Dear colleague,

Take a planar oxide on silicon, of thickness $x$ = 500 nm, held at 950 °C in N₂ until it contains no oxidant, and switch the gas to steam at $t=0$. Growth resumes with a lag while water fills the oxide. How do this lag and the thickness lost through it respond to pressure, thickness, reaction rate, diffusivity and temperature?

**The lag and the loss**

Let $z$ run from the gas side ($z=0$) to the silicon ($z=x$), and let $C(z,t)$ be the concentration of dissolved water. I assume a constant diffusivity $D$, no trapping in the oxide, and a first-order interface reaction with rate constant $k$. The switch is instantaneous and gas transfer is fast, so the surface stays at the equilibrium concentration $C^*$. I hold $x$ fixed during the transient. With $J$ the flux consumed at the interface,

$$\partial_tC=D\,\partial_z^2C,\qquad C(z,0)=0,\qquad C(0,t)=C^*,\qquad J=-D\,\partial_zC\big|_{z=x}=kC(x,t).$$

The steady profile is

$$C_\infty=C^*\left[1-(1-w)\frac zx\right],\qquad w=\frac1{1+u},\qquad u=\frac{kx}{D},$$

so $w$ is the steady interface concentration as a fraction of $C^*$. If a unit volume of new oxide consumes $N_1$ water molecules, the steady growth rate is

$$v=\frac{DC^*}{N_1(x+D/k)}.$$

Now multiply the diffusion equation by $z$ and integrate by parts. The moment $M=\int_0^x zC\,dz$ obeys

$$\frac{dM}{dt}=-xJ+D\,[C^*-C(x,t)]=DC^*-\left(x+\frac Dk\right)J.$$

Since $M(0)=0$, the thickness gained is

$$\frac1{N_1}\int_0^tJ\,dt'=v\left[t-\frac{M(t)}{DC^*}\right].$$

As the profile settles, $M$ tends to $C^*x^2(1+2w)/6$, and the gain tends to $v(t-t_L)$ with

$$t_L=\frac{x^2}{6D}(1+2w)=\frac{x^2}{6D}\,\frac{3+u}{1+u}.\tag{1}$$

Compared with an oxide that held the steady profile from the start, the lost thickness is

$$\delta=vt_L=\frac{xC^*}{N_1}\,\frac{(1-w)(1+2w)}{6}=\frac{xC^*}{N_1}\left[\frac3{16}-\frac13\left(w-\frac14\right)^2\right].\tag{2}$$

Two rules follow. The lag is the diffusion time $x^2/6D$ multiplied by $1+2w$, which lies between 1 and 3. The loss is at most $(3/16)\,xC^*/N_1$, and it approaches this ceiling as $w$ approaches $1/4$, that is, as $u$ approaches 3.

Both rules, from (1) and (2), appear in the plot of the lag, the rate and the loss against $u$, each as a fraction of its upper limit, with $k$ varied at fixed $x$, $D$, $C^*$ and $N_1$. As the reaction gets faster, the lag falls from $x^2/2D$ to $x^2/6D$, while the rate rises towards its diffusion limit $DC^*/(N_1x)$. Their product, the loss, passes through a broad maximum at $u=3$ and then declines only to $8/9$ of its ceiling.

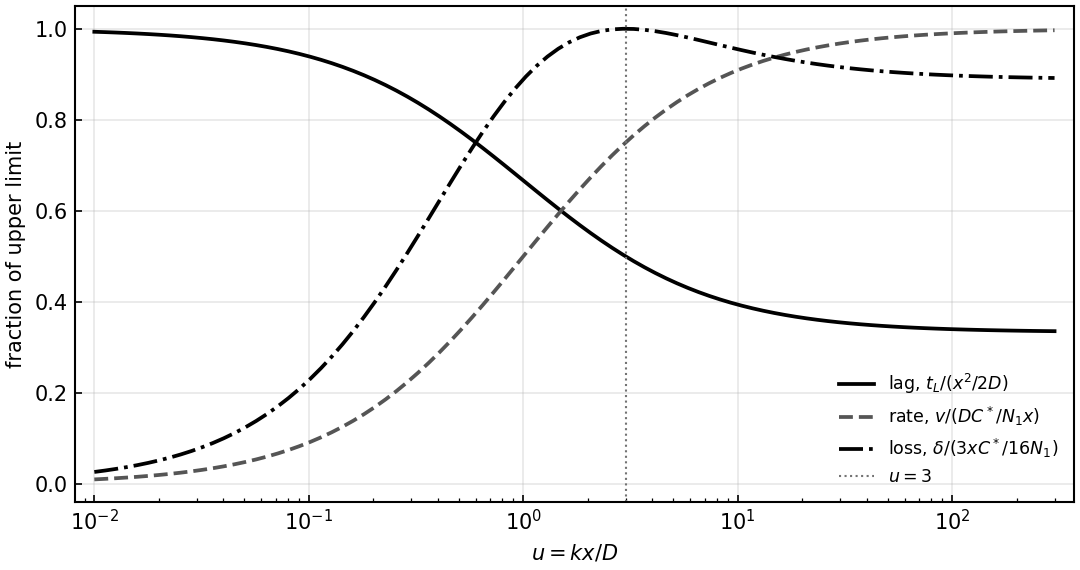

**The starting point**

For a model oxide I assume $D$ = 5 × 10⁻¹⁰ cm²/s, $k$ = 2 × 10⁻⁵ cm/s, $C^*$ = 3 × 10¹⁹ cm⁻³ and $N_1$ = 4.5 × 10²² cm⁻³. All numbers below belong to this model. Here $u=2$ and $w=1/3$, giving $v$ = 0.0444 nm/s, $t_L$ = 1.39 s and $\delta$ = 0.0617 nm, against a ceiling of 0.0625 nm. The growth in one lag time is a fraction 1.2 × 10⁻⁴ of $x$, consistent with holding $x$ fixed.

**Predictions by reasoning**

1. *Double the steam pressure.* I assume Henry's law, with $D$ and $k$ independent of pressure, so $C^*$ doubles. There is twice as much water to store and twice the flux to supply it. The lag is unchanged, while the rate and the loss double.

2. *Double $k$.* The faster reaction lowers $w$ to $1/5$, so less water must be stored and the lag shortens. Because $1+2w>1$, it stays above $3/5$ of its starting value. The rate rises. So does the loss, since $1/5$ is nearer to $1/4$ than $1/3$ is, but the ceiling limits its rise to 1.25 %.

3. *Double the thickness.* The diffusion time quadruples while $w$ again falls to $1/5$, so the lag grows by a factor between $12/5$ and 4. The rate falls by less than half, because $x+D/k$ less than doubles. The loss slightly more than doubles: its prefactor doubles, and the bracket in (2) rises as in the preceding case.

4. *Double $D$.* The diffusion time halves, but $w$ rises to $1/2$ and more water must be stored. The lag therefore falls by less than half. The rate rises, yet the loss falls, because $w$ has moved away from $1/4$.

5. *Cool to 900 °C.* I assume Arrhenius laws with activation energies of 0.8 eV for $D$ and 2.0 eV for $k$, with $C^*$ and $N_1$ unchanged. The diffusion time grows by a factor 1.38. As $k$ falls more steeply than $D$, $w$ rises too, so the lag grows by a factor between 1.38 and $9/5$ of that, 2.49. The rate falls, and so does the loss, since $w$ moves away from $1/4$.

**The calculation**

Equations (1) and (2) give the following, with ratios taken to the starting point.

| Change | $u$ | $t_L$ (s) | Lag ratio | Rate ratio | Loss ratio |
|---|---|---|---|---|---|
| None | 2 | 1.39 | 1 | 1 | 1 |
| Pressure doubled | 2 | 1.39 | 1 | 2 | 2.000 |
| $k$ doubled | 4 | 1.17 | 0.840 | 1.20 | 1.008 |
| Thickness doubled | 4 | 4.67 | 3.36 | 0.600 | 2.016 |
| $D$ doubled | 1 | 0.833 | 0.600 | 1.50 | 0.900 |
| Cooled to 900 °C | 1.23 | 2.18 | 1.57 | 0.599 | 0.942 |

Each entry has the predicted sign and lies within the predicted bounds. A longer lag need not cost more oxide: cooling lengthens the lag by 57 % and reduces the loss by 5.8 %. Doubling $k$ shortens the lag by 16 % and raises the rate by 20 %, which leaves the loss higher by just 0.8 %.

Near $u=3$, then, the loss tells you little about $k$ and instead measures $xC^*/N_1$. The lag fixes $D$ within a factor of three without any knowledge of $k$ or $C^*$, since (1) gives

$$\frac{x^2}{6t_L}<D<\frac{x^2}{2t_L}.$$